# Fall to the centre in an attractive inverse-square potential

A nonrelativistic particle of mass $M$ moves in the potential $V(r)=-C/r^2$ with $C>0$, where $r$ is its distance from a point or from a straight line. States vary in time as $e^{-iEt/\hbar}$. We write $E=\hbar^2k^2/2M$, with $k=i\kappa$ and $\kappa>0$ at negative energy. A prime means $d/dr$. The strength of the attraction is the pure number $\beta=\sqrt{2MC}/\hbar$.

## Problem 1. What is hidden in $g$

Reduce the Schrödinger equation in both geometries to

$$u''+\left[k^2+\frac{g}{r^2}\right]u=0, \tag{1}$$

and find when a classical particle reaches the centre.

**Solution.** *On the point centre.* With $\psi=u(r)Y_{lm}/r$, the centrifugal term has the same form as the potential, and $g=\beta^2-l(l+1)$.

*On the line.* The motion along the line separates off, and $E$ denotes the transverse energy. Put $\psi=r^{-1/2}u(r)e^{im\chi}$, with azimuth $\chi$ and integer $m$. The radial Laplacian gives

$$\frac1r\left[r\,(r^{-1/2}u)'\right]'=r^{-1/2}\left(u''+\frac{u}{4r^2}\right),$$

so $g=\beta^2-m^2+1/4$. The two cases read

$$g-\tfrac14=\beta^2-(l+\tfrac12)^2\ \ \text{(point)},\qquad g-\tfrac14=\beta^2-m^2\ \ \text{(line)}. \tag{2}$$

In both, up to a constant angular factor, the norm is $\int|u|^2dr$ and the outward flux is $j=(\hbar/M)\,\mathrm{Im}(u^*u')$.

*On the classical orbit.* With angular momentum $L$, energy conservation gives

$$\left(\frac{dr}{dt}\right)^2=\frac{2E}{M}+\frac{\hbar^2\beta^2-L^2}{M^2r^2}.$$

For $|L|>\hbar\beta$ a barrier turns the particle back. For $|L|<\hbar\beta$ and $E\ge0$, an ingoing particle has a radial speed of at least $D/r$, where $D=\sqrt{\hbar^2\beta^2-L^2}/M$. It reaches the centre within the time $r^2/2D$. By (2), this classical condition becomes $g>1/4$ if $L$ is read as $\hbar m$ or as $\hbar(l+1/2)$.

## Problem 2. Where the quarter comes from

Solve (1) near the centre, where $|k|r\ll1$.

**Solution.** Choose a length $r_0$ and put $\xi=\ln(r/r_0)$ and $u=r^{1/2}w(\xi)$. Then $u''=r^{-3/2}(w_{\xi\xi}-w/4)$, and (1) becomes

$$w_{\xi\xi}+\left[g-\tfrac14+k^2r_0^2e^{2\xi}\right]w=0. \tag{3}$$

The quarter comes from the factor $r^{1/2}$, which removes the first derivative. As $r\to0$ the energy term vanishes and leaves an equation with constant coefficients.

*On the three cases.* For $g<1/4$ the solutions are $u=r^{1/2\pm\nu}$ with $\nu=\sqrt{1/4-g}$. For $g=1/4$ they are $r^{1/2}$ and $r^{1/2}\ln r$. For $g>1/4$, called supercritical, $w$ oscillates, and a real solution behaves as

$$u\propto r^{1/2}\sin\left(s\ln\frac{r}{r_0}+\phi\right),\qquad s=\sqrt{g-\tfrac14}. \tag{4}$$

Its nodes crowd towards the centre, each closer than the last by the factor $e^{-\pi/s}$.

*On the logarithm.* The phase $\phi$ is quoted together with $r_0$: changing the reference length to $r_1$ changes the phase to $\phi+s\ln(r_1/r_0)$. Adding $\pi$ to $\phi$ reverses the sign of $u$, so $\phi$ is defined modulo $\pi$.

## Problem 3. What falls

Show that the energy has no lower bound for $g>1/4$, using trial functions that vanish near the centre and at large $r$.

**Solution.** For real $u=r^{1/2}w$ we have $u'^2dr=(w_\xi+w/2)^2d\xi$. The cross term $ww_\xi$ integrates to zero, so

$$\langle H\rangle=\frac{\hbar^2}{2Mr_0^2}\,\frac{\int\left[w_\xi^2-(g-\frac14)w^2\right]d\xi}{\int e^{2\xi}w^2\,d\xi}.$$

For $g\le1/4$ this is positive for every such function. For $g>1/4$ take $w=\sin[\pi(\xi-\xi_1)/T]$ between $\xi_1$ and $\xi_1+T$, and zero elsewhere. The upper integral is $(T/2)(\pi^2/T^2-s^2)$, which is negative when $T>\pi/s$.

*On moving the function inwards.* The upper integral does not depend on $\xi_1$, while the lower one is proportional to $e^{2\xi_1}$. As $\xi_1\to-\infty$ the state contracts onto the centre and $\langle H\rangle\to-\infty$. This is the quantum fall to the centre. From here on $g>1/4$ unless another range is named.

## Problem 4. Why a phase must be supplied

Does normalisability, the condition $u(0)=0$ or conservation of probability fix $\phi$?

**Solution.** *On the first two.* Every function (4) is bounded by a multiple of $r^{1/2}$. Whatever its phase, it vanishes at the centre and is square integrable there. Neither condition selects a solution.

*On the flux.* Near the centre the general complex solution and its flux are

$$u=r^{1/2}\left(Ae^{is\xi}+Be^{-is\xi}\right),\qquad j=\frac{\hbar s}{M}\left(|A|^2-|B|^2\right). \tag{5}$$

The $B$ term runs inwards and the $A$ term outwards. A centre that neither absorbs nor emits requires $|A|=|B|$. This gives (4) with a real $\phi$, but leaves its value open.

*On different energies.* Let $u_1$ and $u_2$ have energies $E_1\ne E_2$ and the form (4), with unit amplitudes and phases $\phi_1$ and $\phi_2$. As $r\to0$ their Wronskian tends to

$$u_1u_2'-u_2u_1'=s\sin(\phi_1-\phi_2).$$

The superposition $u_1e^{-iE_1t/\hbar}+u_2e^{-iE_2t/\hbar}$ therefore carries the flux

$$j=\frac{\hbar s}{M}\sin(\phi_1-\phi_2)\,\sin\frac{(E_1-E_2)t}{\hbar}$$

out of the centre. Probability is conserved if and only if $\phi_1=\phi_2$ modulo $\pi$. All states of one partial wave must share one phase, and any value will do. Each value defines a different Hamiltonian, so $\phi$ is a datum to be given along with $g$.

## Problem 5. Why a small core is not forgotten

Let the inverse-square law hold for $r>r_0$. Let a core impose the condition $r_0u'(r_0)/u(r_0)=\Lambda$, with $\Lambda$ real and independent of energy. Find $\phi$ for $|k|r_0\ll1$, and examine $r_0\to0$.

**Solution.** Differentiating (4) at $r_0$ gives

$$\Lambda=\tfrac12+s\cot\phi.$$

A hard wall, $u(r_0)=0$, corresponds to $\phi=0$.

*On shrinking the core.* Referred to a fixed radius $r_1$, the phase is $\phi+s\ln(r_1/r_0)$. At fixed $\Lambda$ it grows without limit as $r_0\to0$, so the outer wave function does not converge.

*On the limit that does exist.* The outer solution depends on the core through the length $r_*=r_0e^{-\phi/s}$, a node of (4), defined up to powers of $e^{\pi/s}$. To hold $r_*$ fixed while the core shrinks, we must vary $\Lambda$ periodically in $\ln r_0$:

$$\Lambda=\tfrac12+s\cot\left(s\ln\frac{r_0}{r_*}\right).$$

The limit is the *zero-range problem*: equation (1) for all $r>0$ with the boundary condition (4), in which $r_0$ is again a mere reference length.

*On the contrast with $g<1/4$.* There the same core gives

$$u\propto\left(\frac{r}{r_0}\right)^{1/2+\nu}\left[1+\frac{\frac12+\nu-\Lambda}{\Lambda-\frac12+\nu}\left(\frac{r_0}{r}\right)^{2\nu}\right]. \tag{6}$$

Unless $\Lambda=1/2-\nu$, the second term vanishes at fixed $r$ as $r_0\to0$, and the core drops out. For $g>1/4$ the exponent $2\nu$ becomes imaginary, and the corresponding power keeps unit modulus.

## Problem 6. The ladder of bound levels

Find the bound levels of the zero-range problem.

**Solution.** The substitution $u=r^{1/2}Z$ turns (1) into Bessel's equation of order $is$. Its solutions are $J_{\pm is}(kr)$ at positive energy. At negative energy they are the modified functions of $\kappa r$, of which $K_{is}$ is the one that decays at infinity. For real $x>0$,

$$\left.\begin{matrix}J_{is}(x)\\ I_{is}(x)\end{matrix}\right\}=\frac{(x/2)^{is}}{\Gamma(1+is)}\left[1\mp\frac{x^2}{4(1+is)}+O(x^4)\right],\qquad K_{is}(x)=-\frac{\pi\,\mathrm{Im}\,I_{is}(x)}{\sinh\pi s}. \tag{7}$$

Define $\gamma=\arg\Gamma(1+is)$, continued from $\gamma=0$ at $s=0$. Near the centre the decaying solution is then

$$r^{1/2}K_{is}(\kappa r)\propto r^{1/2}\sin\left(s\ln\frac{\kappa r}{2}-\gamma\right).$$

*On the matching.* Decay at infinity has fixed a phase that depends on $\kappa$. It agrees with (4) when $s\ln(\kappa r_0/2)-\gamma=\phi-n\pi$ for an integer $n$. Hence

$$\kappa_n=\frac{2}{r_0}\exp\frac{\phi+\gamma-n\pi}{s},\qquad E_n=-\frac{\hbar^2\kappa_n^2}{2M},\qquad \frac{E_{n+1}}{E_n}=e^{-2\pi/s}. \tag{8}$$

*On what the phase controls.* It sets the position of the ladder and cancels from the ratio. Raising $\phi$ by $\pi$ moves each level to the place of the next deeper one. The levels accumulate at zero as $n\to\infty$ and descend without bound as $n\to-\infty$, in agreement with Problem 3.

*On the origin of the ratio.* If $u(r)$ solves (1) at energy $E$, then $u(\lambda r)$ solves it at $\lambda^2E$, with the phase shifted by $s\ln\lambda$. The boundary condition survives when $\lambda$ is an integer power of $e^{\pi/s}$. Supplying the phase thus reduces a continuous scale symmetry to a discrete one.

## Problem 7. Where the ladder ends

Place a hard wall at $r_0$. Bound the levels from below and find the leading correction to (8). Then count the negative levels when a second hard wall stands at $r=b$.

**Solution.** *On the deep end.* If $\kappa r_0\ge s$, the bracket in (3) is negative for all $\xi>0$. Then $w_{\xi\xi}$ has the sign of $w$, and a solution that starts from zero at the wall keeps growing. Every bound level therefore satisfies $E>-\hbar^2s^2/2Mr_0^2$.

*On the correction.* The levels obey $K_{is}(x)=0$ with $x=\kappa r_0$. The bracket of $I_{is}$ in (7) has the phase $-sx^2/[4(1+s^2)]$ to leading order, so the condition reads

$$s\ln\frac x2-\gamma-\frac{sx^2}{4(1+s^2)}+O(x^4)=-n\pi.$$

With $x_n=\kappa_nr_0$ taken from (8) at $\phi=0$, the corrected energy is given by

$$\frac{E}{E_n}=1+\frac{x_n^2}{2(1+s^2)}+O(x_n^4). \tag{9}$$

The leading correction shrinks by $e^{-2\pi/s}$ from each level to the next, so the shallow levels approach the geometric law.

*On the shallow end.* By Sturm's oscillation theorem, the number $N$ of negative levels between two hard walls equals the number of interior nodes of the zero-energy solution that vanishes at the inner wall. This solution is (4) with $\phi=0$. Its nodes lie at $r_0e^{p\pi/s}$ with $p=1,2,\dots$, so

$$N=\left\lfloor\frac s\pi\ln\frac b{r_0}\right\rfloor, \tag{10}$$

provided that no node falls on the outer wall.

## Problem 8. In what sense the phase shift is linear in $\ln k$

Find the phase shift of the zero-range problem. It also describes a core of radius $r_0$ in the range $kr_0\ll1$.

**Solution.** Take the real solution $u=r^{1/2}\,\mathrm{Im}\left[e^{i\theta}J_{is}(kr)\right]$. By (7) it behaves near the centre as $r^{1/2}\sin[\theta+s\ln(kr/2)-\gamma]$. It matches (4) if

$$\theta=\phi+\gamma-s\ln\frac{kr_0}{2}. \tag{11}$$

*On the far zone.* With $X=kr-\pi/4$, the large-argument form of the Bessel function is

$$J_{\pm is}(kr)\simeq\sqrt{\frac{2}{\pi kr}}\,\cos\left(X\mp\frac{i\pi s}{2}\right). \tag{12}$$

It gives

$$u\propto\cos\theta\,\sinh\frac{\pi s}{2}\,\sin X+\sin\theta\,\cosh\frac{\pi s}{2}\,\cos X\propto\sin(X+\eta),$$

where $\eta$ is the argument of

$$\cos\theta\,\sinh\frac{\pi s}{2}+i\sin\theta\,\cosh\frac{\pi s}{2}=\tfrac12e^{\pi s/2}e^{i\theta}\left(1-qe^{-2i\theta}\right),\qquad q=e^{-\pi s}.$$

Therefore

$$\eta=\theta+\arctan\frac{q\sin2\theta}{1-q\cos2\theta},\qquad e^{2i\eta}=\frac{e^{2i\theta}-q}{1-qe^{2i\theta}}. \tag{13}$$

*On the convention.* Phase shifts are measured from the free regular waves, so that $u\propto\sin(kr-l\pi/2+\delta_l)$ for the point and $u\propto\sin(kr-|m|\pi/2+\pi/4+\delta_m)$ for the line. Modulo $\pi$,

$$\delta_l=\eta+(2l-1)\frac\pi4,\qquad \delta_m=\eta+(|m|-1)\frac\pi2. \tag{14}$$

*On the word linear.* By (11) and (13), the phase shift is a constant, plus $-s\ln(kr_0)$, plus a ripple of period $\pi/s$ in $\ln k$. The ripple is the argument of $1-qe^{-2i\theta}$, a point on a circle of radius $q$ about 1. The tangents from the origin to this circle show that its amplitude is $\arcsin q$. The linear law thus holds to within $\arcsin e^{-\pi s}$. This error decreases with growing $s$, but lowering $k$ does not reduce it.

*On the threshold.* Differentiation gives

$$\frac{d\delta}{d\ln k}=-s\,\frac{1-q^2}{1-2q\cos2\theta+q^2}<0.$$

Each reduction of $k$ by the factor $e^{-\pi/s}$ adds $\pi$ to the phase shift. It has no limit as $k\to0$, and $e^{2i\delta}$ repeats with the energy ratio of the bound levels.

*On the poles.* Continue to $k=i\kappa$, so that $\ln k=\ln\kappa+i\pi/2$. Then $qe^{2i\theta}$ becomes $\exp\{2i[\phi+\gamma-s\ln(\kappa r_0/2)]\}$. The denominator of (13) vanishes where this equals 1, which reproduces the levels (8).

## Problem 9. A centre that returns nothing

Replace (4) by the absorbing condition $A=0$ in (5). Find the capture probability and, for a line with noninteger $\beta$, the capture width in the limit $kr_0\to0$.

**Solution.** The solution that is purely ingoing at the centre is $r^{1/2}J_{-is}(kr)$. By (12), it is proportional to $e^{-iX}+qe^{iX}$ at large $r$. The reflected fraction of the flux is $q^2$, so the capture probability is

$$P=1-e^{-2\pi s}. \tag{15}$$

It contains no energy, because the absorbing condition introduces no length. Part of the wave is reflected although the centre emits nothing.

*On the width.* Define $\sigma$ as the capture rate per unit length of line, divided by the incident transverse flux density. A plane wave of unit density and speed $v=\hbar k/M$ expands as $\sum_m i^mJ_m(kr)e^{im\chi}$. The ingoing part of each term has the density $1/(2\pi kr)$ far away, so it carries the flux $v/k$ through a large circle.

Channels with $|m|>\beta$ have $g<1/4$. Equation (6) holds for complex $\Lambda$ too. With $\Lambda\ne1/2-\nu$, these channels reduce to the real solution $r^{1/2+\nu}$ near the centre as $kr_0\to0$, and carry no flux into it. Hence

$$\sigma=\frac1k\sum_{|m|<\beta}\left(1-e^{-2\pi s_m}\right),\qquad s_m=\sqrt{\beta^2-m^2}. \tag{16}$$

*On the classical limit.* By Problem 1, orbits are captured when their impact parameter, on either side of the line, is below $\beta/k$. This gives $\sigma_{\rm cl}=2\beta/k$. The number of terms in (16) differs from $2\beta$ by at most 1. Since $s_m\ge\beta-|m|$, the exponentials sum to less than $2/(1-e^{-2\pi})$. Thus $\sigma/\sigma_{\rm cl}\to1$ as $\beta\to\infty$.

## Problem 10. Lithium atoms bound to a charged nanowire

A long conducting wire of radius $r_0$ = 5 nm lies on the axis of a conducting cylinder of radius $b$ = 1 mm. The voltage between them is $U$ = 0.5 V. Model a lithium atom as a point particle of mass 7 amu with a static, isotropic polarisability $\alpha=4\pi\varepsilon_0a_v$, where $a_v$ has the assumed value 25 Å³. Assume that the induced-dipole energy is the whole interaction between the electrodes, and that both surfaces are hard walls. All results below belong to this model. Find the supercritical channels and their levels.

**Solution.** *On the potential.* Gauss's law gives the field $\mathcal E=U/[r\ln(b/r_0)]$. The induced dipole $\alpha\mathcal E$ grows with the field, so its energy is $-\int_0^{\mathcal E}\alpha\tilde{\mathcal E}\,d\tilde{\mathcal E}=-\alpha\mathcal E^2/2$. This is an inverse-square potential with

$$C=\frac{\alpha U^2}{2\ln^2(b/r_0)},\qquad \beta=\frac{|U|}{U_c},\qquad U_c=\frac{\hbar\ln(b/r_0)}{\sqrt{M\alpha}}.$$

*On the thresholds.* By (2), channel $m$ is supercritical when $|U|>|m|U_c$. For $m=0$ any nonzero voltage of either sign suffices. Here $U_c$ = 0.226 V and $\beta$ = 2.21, so the five channels $m=0,\pm1,\pm2$ are supercritical.

*On the levels.* The energies below follow from (8) with $\phi=0$, whose premises are $\kappa r_0\ll1$ and $\kappa b\gg1$. The count $N$ follows from (10) and applies to each sign of $m$.

| $m$ | $s_m$ | $E_{n+1}/E_n$ | $-E_1/k_B$ (K) | $-E_2/k_B$ (K) | $-E_3/k_B$ (K) | $N$ |
|---|---|---|---|---|---|---|
| 0 | 2.21 | 0.0582 | 4.19 × 10⁻⁴ | 2.44 × 10⁻⁵ | 1.42 × 10⁻⁶ | 8 |
| ±1 | 1.97 | 0.0412 | 2.55 × 10⁻⁴ | 1.05 × 10⁻⁵ | 4.31 × 10⁻⁷ | 7 |
| ±2 | 0.937 | 0.00123 | 3.54 × 10⁻⁶ | 4.34 × 10⁻⁹ | 5.32 × 10⁻¹² | 3 |

*On the premises.* The shallowest entry has $\kappa b$ = 12.4. The deepest has $\kappa r_0$ = 0.550. For it, solving $K_{is}(\kappa r_0)=0$ numerically raises the binding energy by 2.67 %, while the leading term of (9) gives 2.57 %.

*On the count.* For $m=0$ we have $s=\beta$, and the logarithm cancels from (10):

$$N=\left\lfloor\frac{|U|\sqrt{M\alpha}}{\pi\hbar}\right\rfloor.$$

One more level appears for every 0.0583 V, whatever the two radii are.

## Problem 11. Lithium atoms scattered by the wire

The same model atoms arrive with the transverse energy $E/k_B$ = 1.0 × 10⁻⁶ K. Let $b\to\infty$ at fixed $\beta$. Find the phase shifts of the supercritical channels for the hard wire, and the capture width for a wire assumed to absorb as in Problem 9.

**Solution.** The reduced wavelength is $1/k$ = 186 nm. This gives $kr_0$ = 0.0269 and, with the given outer radius, $kb$ = 5370, so that $r_0\ll1/k\ll b$.

*On the hard wire.* Equations (11), (13) and (14) with $\phi=0$ give the angles below, in radians, with $\delta_m$ reduced to the interval from 0 to $\pi$. The last column is the reflected fraction for the absorbing wire.

| $m$ | $\theta$ | $\delta_m$ | ripple amplitude $\arcsin q$ | $1-P$ |
|---|---|---|---|---|
| 0 | 9.81 | 1.96 | 9.7 × 10⁻⁴ | 9.4 × 10⁻⁷ |
| ±1 | 8.60 | 2.31 | 0.0021 | 4.2 × 10⁻⁶ |
| ±2 | 3.73 | 2.21 | 0.053 | 0.0028 |

By (7), the finite radius lowers $\theta$ by $s(kr_0)^2/[4(1+s^2)]$ to leading order. This is at most $(kr_0)^2/8$ = 9.0 × 10⁻⁵ rad. The departure from linearity in $\ln k$ is largest for $m=\pm2$, the pair nearest its threshold. A different lossless surface with energy-independent $\Lambda$ would change $\phi$, and with it the values of $E_n$ and $\delta_m$. It would leave the level ratios (8) and the ripple amplitudes unchanged.

*On the absorbing wire.* The sum in (16) is 4.994, so $\sigma$ = 930 nm, against $\sigma_{\rm cl}$ = 822 nm. The wire captures atoms over 93 times its own diameter. Each time $|U|$ passes a multiple of $U_c$, a new pair of channels enters (16) with $s_m=0$. Its contribution to $\sigma$ then rises continuously from zero towards $2/k$ = 372 nm.

The capture width (16) is plotted against the voltage, at fixed $E/k_B$ = 1.0 × 10⁻⁶ K and $U_c$ = 0.226 V. It climbs in rounded steps, the first of height $1/k$ from $m=0$ and the later ones of height $2/k$ from the pairs $\pm m$, and crosses the classical straight line back and forth. The given voltage of 0.5 V lies just beyond the rise due to $m=\pm2$, which is why $\sigma$ exceeds $\sigma_{\rm cl}$ there.

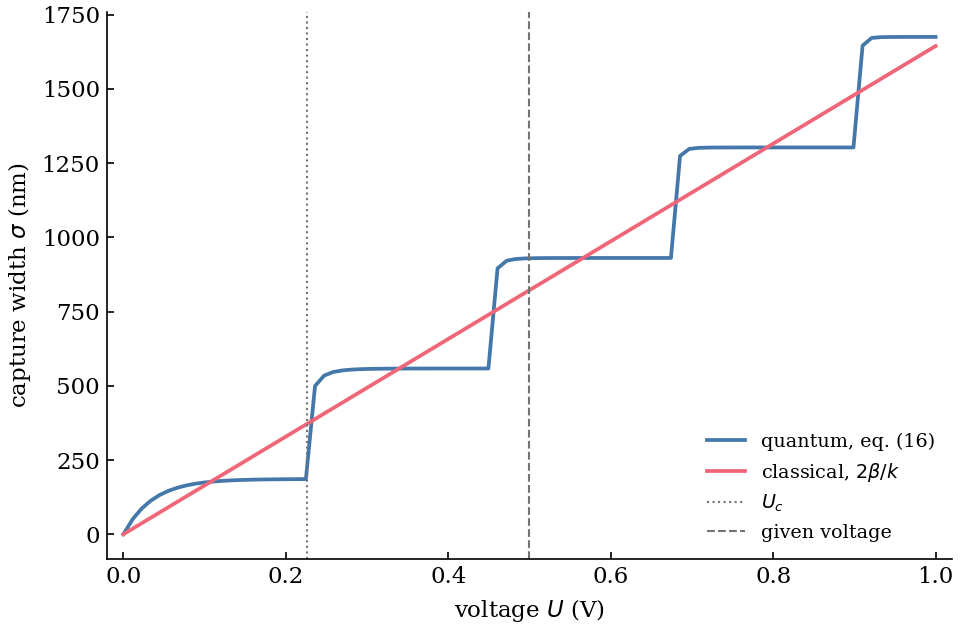

